# Wigner's threshold law and its long-range modifications

## 1. Premises and conventions

A photon of energy $\omega$ removes an electron of binding energy $E_b$ and leaves it with kinetic energy $E=k^2/2=\omega-E_b$. The problem is to find how the cross section depends on $k$ as $k\to0$.

We use atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so the $k$ in $\ln k$ is measured in inverse Bohr radii. The fine-structure constant is $\alpha$, a prime means $d/dr$, and the Wronskian is $W(f,g)=fg'-f'g$. The premises are these.

1. One nonrelativistic electron is active, and its spin plays no part. The core it leaves behind is infinitely heavy and spherical, and stays in one state.
2. The normalised initial state is $u_i(r)Y_{l_im}/r$. The function $u_i$ is real and falls as $e^{-\gamma r}$ times a power of $r$, with $\gamma=\sqrt{2E_b}$. All $m$ are equally populated.
3. The light is weak and linearly polarised, and it acts through the electric dipole operator $r\cos\theta$ in first order.
4. The outgoing electron moves in a real, energy-independent central potential $V(r)$, piecewise continuous and no more singular than $1/r$ at the origin. Beyond a radius $R$ the potential has one of three forms:

$$V=0,\qquad V=-\frac{z}{r},\qquad V=-\frac{\alpha_d}{2r^4}.$$

Here $z$ is the charge of the core, so $z>0$ means attraction. The third form is the energy $-\alpha_d\mathcal E^2/2$ of a neutral core of dipole polarisability $\alpha_d$ in the electron's field $\mathcal E=1/r^2$. Two further conditions, a nonzero threshold matrix element and the absence of a zero-energy state, are stated where they enter.

## 2. Isolating the threshold behaviour

The final radial function of angular momentum $l$ obeys

$$u''+\left[k^2-\frac{l(l+1)}{r^2}-2V(r)\right]u=0. \tag{1}$$

For final states normalised to $\delta(E-E')$, Fermi's golden rule gives $\sigma=4\pi^2\alpha\omega\sum_f|\langle f|r\cos\theta|i\rangle|^2$. The operator $\cos\theta$ conserves $m$ and connects $l_i$ to $l=l_i\pm1$. Its squared matrix element is $(l_>^2-m^2)/(4l_>^2-1)$, where $l_>$ is the larger of $l$ and $l_i$. The sum of this over $m$ is $l_>/3$, so averaging over the $2l_i+1$ initial states gives the partial cross section

$$\sigma_l=\frac{4\pi^2}{3}\,\alpha\omega\,\frac{l_>}{2l_i+1}\left[\int_0^\infty u_{El}\,r\,u_i\,dr\right]^2, \tag{2}$$

with $u_{El}$ the real, energy-normalised regular solution of (1).

> **Predict.** The initial state confines the integral to distances of order $1/\gamma$, while the electron's wavelength diverges at threshold. Will the threshold law come from the shape of $u_{El}$ near the core, or from its normalisation?

Separate the two. Let $\varphi_l(k,r)$ be the solution of (1) with $\varphi_l/r^{l+1}\to1$ as $r\to0$. This boundary condition does not contain $k$, and (1) is linear in $k^2$. By Poincaré's theorem, $\varphi_l$ and $\varphi_l'$ are therefore entire functions of $k^2$ at each fixed $r$. Define

$$M_l(k^2)=\int_0^\infty\varphi_l(k,r)\,r\,u_i(r)\,dr. \tag{3}$$

Both $V$ and the centrifugal term vanish at infinity, so $|\varphi_l|$ grows no faster than $e^{(|k|+\epsilon)r}$ for any $\epsilon>0$. The integral thus converges uniformly in every closed disc inside $|k|<\gamma$, and $M_l$ is analytic in $k^2$ there. We assume $M_l(0)\ne0$, so that $M_l=M_l(0)[1+O(k^2)]$.

At large $r$, $\varphi_l$ is a sine wave of some amplitude $A_l(k)$. Waves of unit amplitude have the overlap $(\pi/2)\delta(k-k')$, which equals $(\pi k/2)\delta(E-E')$ because $dE/dk=k$. Hence $u_{El}=\sqrt{2/(\pi k)}\,\varphi_l/A_l$, and (2) becomes

$$\sigma_l=\frac{8\pi}{3}\,\alpha\omega\,\frac{l_>}{2l_i+1}\,M_l^2\,N_l(k),\qquad N_l(k)=\frac{1}{kA_l^2}. \tag{4}$$

Since $\omega=(\gamma^2+k^2)/2$, the whole factor in front of $N_l$ is a nonzero constant times $1+O(k^2)$. The threshold law therefore lies in the normalisation factor $N_l$, and the task is to find $A_l$ for each of the three tails.

## 3. A short-range potential

> **Predict.** A free wave of unit amplitude is proportional to $(kr)^{l+1}$ where $kr\ll1$. Square it and include the energy normalisation. Which power of $k$ results, and can a potential inside $R$ change it?

The count gives $k^{2l+2}/k=k^{2l+1}$. To include the inner potential, we match $\varphi_l$ to free waves at $R$.

With $V=0$, equation (1) is solved by the Riccati–Bessel functions $S_l(x)=xj_l(x)$ and $C_l(x)=-xy_l(x)$ of $x=kr$. At large $x$ they tend to $\sin(x-l\pi/2)$ and $\cos(x-l\pi/2)$, and $W(C_l,S_l)=k$. Removing their leading powers of $k$ gives two solutions that are entire in $k^2$:

$$\begin{aligned}s_l&=\frac{(2l+1)!!}{k^{l+1}}S_l(kr)=r^{l+1}\left[1-\frac{k^2r^2}{2(2l+3)}+O(k^4r^4)\right],\\ c_l&=\frac{k^l}{(2l-1)!!}C_l(kr)=r^{-l}\left[1+\frac{k^2r^2}{2(2l-1)}+O(k^4r^4)\right].\end{aligned} \tag{5}$$

We take $(-1)!!=1$. The Wronskian of the new pair is $W(c_l,s_l)=2l+1$.

For $r\ge R$ write $\varphi_l=a\,s_l+b\,c_l$. Continuity of value and slope at $R$ gives

$$a=\frac{W(c_l,\varphi_l)}{2l+1},\qquad b=\frac{W(\varphi_l,s_l)}{2l+1}.$$

These Wronskians are built from entire functions of $k^2$ at the fixed radius $R$, so $a$ and $b$ are entire in $k^2$ too. The sine and cosine are a quarter period apart, so their amplitudes add in squares:

$$A_l^2=\frac{[(2l+1)!!]^2a^2}{k^{2l+2}}+\frac{k^{2l}b^2}{[(2l-1)!!]^2}.$$

Inserting this in the definition of $N_l$ gives

$$N_l=\frac{k^{2l+1}}{[(2l+1)!!]^2a^2+k^{4l+2}\,b^2/[(2l-1)!!]^2}. \tag{6}$$

Now assume $a(0)\neq0$. This excludes a zero-energy state, meaning a regular solution at $k=0$ that continues outside as $r^{-l}$ with no $r^{l+1}$ part. The denominator of (6) is then a nonzero constant plus $O(k^2)$, and (4) yields **Wigner's threshold law**:

$$\boxed{\sigma_l\propto k^{2l+1}\,[1+O(k^2)],\qquad k^{2l+1}\propto E^{\,l+1/2}.} \tag{7}$$

The inner potential sets the constant through $a(0)$ and $M_l(0)$, and leaves the power unchanged.

> **Predict.** Which power of $E$ governs the total cross section for an initial $s$ electron, and which for an initial $p$ electron? What happens to an outgoing $s$ wave if $a(0)=0$?

For $l_i=0$ the single allowed wave is $l=1$, so $\sigma\propto E^{3/2}$. For $l_i\ge1$ the wave $l_i+1$ is weaker than the wave $l_i-1$ by a factor of order $k^4$. The lowest allowed wave therefore controls the threshold, and an initial $p$ electron gives $\sigma\propto E^{1/2}$.

If $a(0)=0$, then $a=O(k^2)$, and $b(0)\ne0$ because $\varphi_l$ is not identically zero. For $l=0$, equation (6) then gives $N_0\simeq1/[b(0)^2k]$. The condition $a(0)\ne0$ is thus needed for (7).

## 4. A Coulomb tail

> **Predict.** Without a tail, the centrifugal barrier extends to $r=\sqrt{l(l+1)}/k$, which diverges at threshold. Does the barrier still widen without limit when $-z/r$ is added? Treat the two signs of $z$ separately.

For $z>0$, the attraction $2z/r$ in (1) exceeds $l(l+1)/r^2$ beyond $r=l(l+1)/(2z)$, so the barrier stays within a radius independent of $k$. For $z<0$, the tail is classically forbidden out to at least $2|z|/k^2$, even for $l=0$.

### The pure Coulomb field

First let $V=-z/r$ at all radii, and set $\eta=-z/k$. The regular and irregular Coulomb functions $F_l$ and $G_l$ have unit amplitude at infinity, are a quarter period apart, and satisfy $W(G_l,F_l)=k$. We use the standard behaviour at the origin,

$$F_l\to\kappa_l\,(kr)^{l+1},\qquad \kappa_l=\frac{2^l\,e^{-\pi\eta/2}\,|\Gamma(l+1+i\eta)|}{(2l+1)!}.$$

It shows that $\varphi_l=F_l/(\kappa_lk^{l+1})$. The amplitude is $1/(\kappa_lk^{l+1})$, and the normalisation factor is $N_l^C=\kappa_l^2k^{2l+1}$. The recurrence and reflection formulas of the gamma function give

$$e^{-\pi\eta}\,|\Gamma(l+1+i\eta)|^2=\frac{2\pi\eta}{e^{2\pi\eta}-1}\prod_{j=1}^{l}(j^2+\eta^2),$$

where the product is 1 for $l=0$. Give one power of $k$ to the first factor and two to each factor of the product:

$$N_l^C=\frac{4^l}{[(2l+1)!]^2}\;\frac{2\pi z}{1-e^{-2\pi z/k}}\;\prod_{j=1}^{l}(z^2+j^2k^2). \tag{8}$$

> **Predict.** Take three limits of (8): $z\to0$ at fixed $k$, then $k\to0$ with $z>0$, then $k\to0$ with $z<0$.

As $z\to0$, the middle factor tends to $k$ and the product to $(l!)^2k^{2l}$. The result is $k^{2l+1}/[(2l+1)!!]^2$, which is (6) with $a=1$ and $b=0$.

As $k\to0$ at fixed $z$, the product tends to $z^{2l}$, so the power $k^{2l}$ disappears. The middle factor tends to $2\pi z$ for attraction and behaves as $2\pi|z|\,e^{-2\pi|z|/k}$ for repulsion.

Three different onsets appear when the factor (8) for an $s$ wave is plotted against $E$ for the core charges $z=+1$, $0$ and $-1$. With attraction, $N_0^C$ starts at the finite value $2\pi$, whereas for a neutral core it rises from zero as $k=\sqrt{2E}$, following Wigner's law. With repulsion it is exponentially small near threshold and stays below the neutral curve throughout.

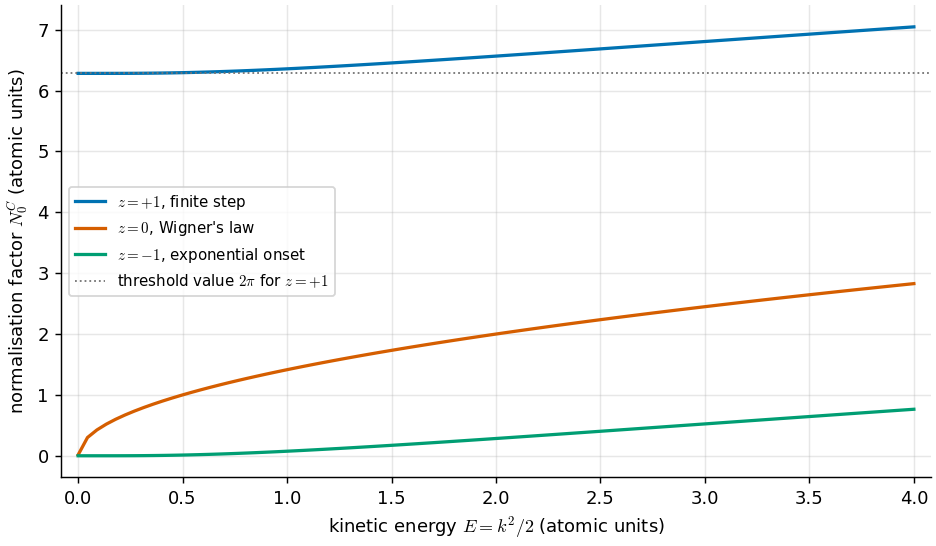

### Restoring the inner potential

For a general potential inside $R$, the outer solution is

$$\varphi_l=\frac{W(G_l,\varphi_l)\,F_l+W(\varphi_l,F_l)\,G_l}{k}.$$

Adding the two amplitudes in squares gives

$$\frac1{N_l}=W\!\left(\frac{G_l}{\sqrt k},\varphi_l\right)^2+W\!\left(\varphi_l,\frac{F_l}{\sqrt k}\right)^2, \tag{9}$$

with both Wronskians evaluated at $R$.

For $z>0$, the standard zero-energy limits of the Coulomb functions at fixed $r$ are Bessel functions:

$$\frac{F_l}{\sqrt k}\to\sqrt{\pi r}\,J_{2l+1}(\sqrt{8zr}),\qquad \frac{G_l}{\sqrt k}\to-\sqrt{\pi r}\,Y_{2l+1}(\sqrt{8zr}).$$

The two limits have a Wronskian of unit magnitude, so they are independent, and $\varphi_l$ cannot be proportional to both. The right side of (9) therefore tends to a finite positive number. The continuum cross section begins with a **finite step** in each allowed wave:

$$\boxed{\sigma_l\to\text{constant}>0\qquad(z>0).} \tag{10}$$

For $z<0$, write $F_l=\sqrt{kN_l^C}\,f_l$ and $G_l=\sqrt{k/N_l^C}\,g_l$, so that $W(g_l,f_l)=1$. The standard limits of $f_l$ and $g_l$ are nonzero constants times $\sqrt r\,I_{2l+1}(\sqrt{8|z|r})$ and $\sqrt r\,K_{2l+1}(\sqrt{8|z|r})$, the growing and the decaying modified Bessel solutions. Equation (9) becomes

$$N_l=\frac{N_l^C}{W(g_l,\varphi_l)^2+(N_l^C)^2\,W(\varphi_l,f_l)^2}.$$

We again exclude a zero-energy state, which here means that $W(g_l,\varphi_l)\ne0$ at $k=0$. Since $N_l^C\to0$, the denominator tends to a nonzero constant, and the onset is **exponential**, with the same exponent for every $l$:

$$\boxed{\sigma_l\propto e^{-2\pi|z|/k}\qquad(z<0,\ k\to0).} \tag{11}$$

## 5. A polarisation tail

> **Predict.** The potential $-\alpha_d/(2r^4)$ falls faster than the centrifugal term. Should it change the exponent in (7)? Should the first correction still be a plain multiple of $k^2$?

### Letting the coefficients vary

For $r\ge R$ write $\varphi_l=p(r)s_l+q(r)c_l$ and impose $p's_l+q'c_l=0$. The starting values are $p(R)=a$ and $q(R)=b$, given by the Wronskians of Section 3. Substitution in (1) leaves $p's_l'+q'c_l'=-\alpha_d\varphi_l/r^4$. Solving these two linear equations with $W(c_l,s_l)=2l+1$ gives

$$p'=-\frac{\alpha_d}{2l+1}\,\frac{c_l\varphi_l}{r^4},\qquad q'=\frac{\alpha_d}{2l+1}\,\frac{s_l\varphi_l}{r^4}. \tag{12}$$

The amplitude at infinity is fixed by the limits $p_\infty$ and $q_\infty$. Equation (6) therefore holds with these in place of $a$ and $b$.

To estimate the integrals of (12), take $k<1/R$ and put $\rho=\min(r,1/k)$. For $r\ge R$, with constants independent of $k$,

$$s_l=O(\rho^{l+1}),\qquad c_l=O(\rho^{-l}),\qquad \varphi_l=O(\rho^{l+1}). \tag{13}$$

The first two bounds follow from (5) for $kr\le1$, and from the boundedness of $S_l$ and $C_l$ for $kr\ge1$. For the third, put $w=|\varphi_l|/\rho^{l+1}$ and integrate (12). Because $\rho$ does not decrease with $r$, this gives

$$w(r)\le B_1+B_2\int_R^r \frac{w(t)}{t^3}\,dt$$

with constants $B_1$ and $B_2$. The integral of $t^{-3}$ converges, so Grönwall's inequality shows that $w$ is bounded.

By (13), $q'=O(\rho^{2l+2}/r^4)$. Hence $q_\infty=O(1)$ for $l=0$, and $q_\infty=O(k^{1-2l})$ for $l\ge1$. The term $k^{4l+2}q_\infty^2$ in the denominator of (6) is then $O(k^2)$ for $l=0$ and $O(k^4)$ otherwise. Any correction larger than $O(k^2)$ must come from

$$p_\infty=a-\frac{\alpha_d}{2l+1}\int_R^\infty\frac{c_l\varphi_l}{r^4}\,dr. \tag{14}$$

### Finding the logarithm

> **Predict.** By (5), the product $c_ls_l$ starts as $r$ and continues with a term in $k^2r^3$. Divide that term by $r^4$ and integrate from $R$ to $1/k$. What function of $k$ appears?

The integral is $k^2\int dr/r=k^2\ln(1/kR)$. To obtain its coefficient without expanding in $\alpha_d$, we expand the full solution in $k^2$:

$$\varphi_l=\chi_0+k^2\chi_1+k^4\chi_2+\dots$$

Equating powers of $k^2$ in (1) gives $L\chi_0=0$ and $L\chi_n=-\chi_{n-1}$, where

$$L=\frac{d^2}{dr^2}-\frac{l(l+1)}{r^2}+\frac{\alpha_d}{r^4}.$$

Let $p_0$ be the value of $p_\infty$ at $k=0$, and exclude a zero-energy state by assuming $p_0\ne0$. At $k=0$ we have $s_l=r^{l+1}$ and $c_l=r^{-l}$, and (12) gives $\chi_0=p_0r^{l+1}+O(r^l)$ at large $r$.

The first two terms of $L$ turn $r^{l+3}$ into $2(2l+3)r^{l+1}$, while the third term gives a contribution lower by two powers of $r$. Therefore

$$\chi_1=-\frac{p_0\,r^{l+3}}{2(2l+3)}+O(r^{l+2}).$$

Each further step of the recursion raises the power of $r$ by two, so the rest of the series is $O(k^4r^{l+5})$ for $r\le1/k$. Multiply by the expansion of $c_l$ in (5), and use

$$\frac1{2(2l-1)}-\frac1{2(2l+3)}=\frac{2}{(2l-1)(2l+3)}.$$

For $R\le r\le1/k$ the product is

$$c_l\varphi_l=r^{-l}\chi_0+k^2\left[\frac{2p_0\,r^3}{(2l-1)(2l+3)}+O(r^2)\right]+O(k^4r^5). \tag{15}$$

Now split the integral in (14) at $r=1/k$ and collect the pieces.

- The term $r^{-l}\chi_0$ is $O(r)$, so extending its integral to infinity changes it by $O(k^2)$. Together with $a=a(0)+O(k^2)$, it contributes $p_0+O(k^2)$ to $p_\infty$.
- The $k^2r^3$ term contributes $2p_0k^2\ln(1/kR)/[(2l-1)(2l+3)]$ to the integral.
- The $k^2\,O(r^2)$ term gives $k^2$ times a convergent integral, which is $O(k^2)$.
- The remainder gives $k^4$ times an integral of $r$ up to $1/k$, which is $O(k^2)$.
- Beyond $1/k$, the bounds (13) give $c_l\varphi_l=O(1/k)$. The integral of $r^{-4}$ there is $k^3/3$, so this region also gives $O(k^2)$.

Write $\ln(1/kR)=-\ln k-\ln R$ and absorb the constant into $O(k^2)$. The minus sign of $-\ln k$ cancels the one in (14):

$$p_\infty=p_0\left[1+\frac{2\alpha_d\,k^2\ln k}{(2l+3)(2l+1)(2l-1)}+O(k^2)\right]. \tag{16}$$

> **Predict.** How does (16) enter the cross section? Does the logarithmic term raise or lower it for an $s$ wave, and for a $p$ wave?

By (6), $N_l$ contains $p_\infty^{-2}$, so the correction doubles and changes sign:

$$\boxed{\sigma_l\propto k^{2l+1}\left[1-\frac{4\alpha_d\,k^2\ln k}{(2l+3)(2l+1)(2l-1)}+O(k^2)\right].} \tag{17}$$

The exponent is that of Wigner's law. The coefficient of $k^2\ln k$ depends on $\alpha_d$ and $l$, and is independent of $R$, of the inner potential and of the initial state. Changing the unit of length inside the logarithm changes the $O(k^2)$ term and leaves this coefficient as it is.

For $k<1$ the logarithm is negative. With $\alpha_d>0$, the logarithmic term thus raises the cross section for $l\ge1$. It lowers the cross section for $l=0$, where the denominator is $-3$.

## 6. Illustration: the $p$-wave threshold of H⁻

Model H⁻ as an $s$ electron bound to a hydrogen atom in its $1s$ state, with the given threshold energy $E_b$ = 0.754 eV. Then $\gamma$ = 0.235 in atomic units. The core is neutral and the outgoing wave has $l=1$.

> **Predict.** By what factor does the leading term of the cross section grow when $E$ is multiplied by 4?

By (7), the factor is $4^{3/2}=8$.

### The short-range model

For an absolute scale we assume a zero-range model, in which $u_i=\sqrt{2\gamma}\,e^{-\gamma r}$ at all radii and the $p$ wave is free. The cross sections below belong to this model. Here $\varphi_1=s_1=(3/k^2)[\sin(kr)/(kr)-\cos kr]$, and (6) gives $N_1=k^3/9$. The integral (3) is

$$M_1=\frac{3\sqrt{2\gamma}}{k^2}\left[\frac1{\gamma^2+k^2}-\frac{\gamma^2-k^2}{(\gamma^2+k^2)^2}\right]=\frac{6\sqrt{2\gamma}}{(\gamma^2+k^2)^2}.$$

Equation (4), with $l_i=0$ and $l_>=1$, then gives

$$\sigma=\sigma_W\left(1+\frac{k^2}{\gamma^2}\right)^{-3},\qquad \sigma_W=\frac{32\pi\alpha}{3}\,\frac{k^3}{\gamma^5}. \tag{18}$$

With $x=k/\gamma$, its integral over photon energy is

$$\int\sigma\,d\omega=\frac{32\pi\alpha}{3}\int_0^\infty\frac{x^4\,dx}{(1+x^2)^3}=2\pi^2\alpha,$$

the value of the Thomas–Reiche–Kuhn sum rule for one electron. The relative departure of (18) from the leading term $\sigma_W$ is analytic in $k^2$:

$$\Delta_{\rm an}=\left(1+\frac{k^2}{\gamma^2}\right)^{-3}-1=-\frac{3k^2}{\gamma^2}+O(k^4).$$

### The polarisation term

Under a perturbation $\mathcal E r\cos\theta$, the first-order equation for hydrogen $1s$ is solved by $-\mathcal E(r+r^2/2)\cos\theta\,\psi_{1s}$. With $\langle r^2\rangle=3$ and $\langle r^3\rangle=15/2$, the second-order energy is

$$-\frac{\mathcal E^2}{3}\left\langle r^2+\frac{r^3}{2}\right\rangle=-\frac94\,\mathcal E^2.$$

Equating this to $-\alpha_d\mathcal E^2/2$ gives $\alpha_d=9/2$. For $l=1$ the denominator in (17) is 15, so the logarithmic term is

$$\Delta_{\rm pol}=-\frac65\,k^2\ln k.$$

A tail also enters $p_0$, $M_1$ and the $O(k^2)$ term of (17), so $\Delta_{\rm pol}$ is the logarithmic part of its effect.

> **Predict.** As $k\to0$, $k^2|\ln k|$ eventually exceeds any fixed multiple of $k^2$. Does $\Delta_{\rm pol}$ already outweigh $\Delta_{\rm an}$ at 1 meV above threshold?

| $E$ (meV) | $k$ (atomic units) | $\sigma_W$ (cm²) | $\Delta_{\rm an}$ (%) | $\Delta_{\rm pol}$ (%) |
|---|---|---|---|---|
| 1 | 0.00857 | 5.97 × 10⁻²¹ | −0.397 | 0.0420 |
| 4 | 0.0171 | 4.77 × 10⁻²⁰ | −1.57 | 0.143 |
| 16 | 0.0343 | 3.82 × 10⁻¹⁹ | −6.11 | 0.476 |
| 64 | 0.0686 | 3.06 × 10⁻¹⁸ | −21.7 | 1.51 |

It does not. The leading term grows by a factor of 8 from row to row, and in every row $\Delta_{\rm pol}$ is positive and smaller than $|\Delta_{\rm an}|$. The weak binding makes the analytic coefficient $3/\gamma^2$ equal to 54.1, whereas $(6/5)|\ln k|$ is 5.71 in the first row. The two coefficients become equal at $|\ln k|=5/(2\gamma^2)$, so the logarithmic term overtakes the $k^2$ term of this model when $\ln k$ falls below −45.1.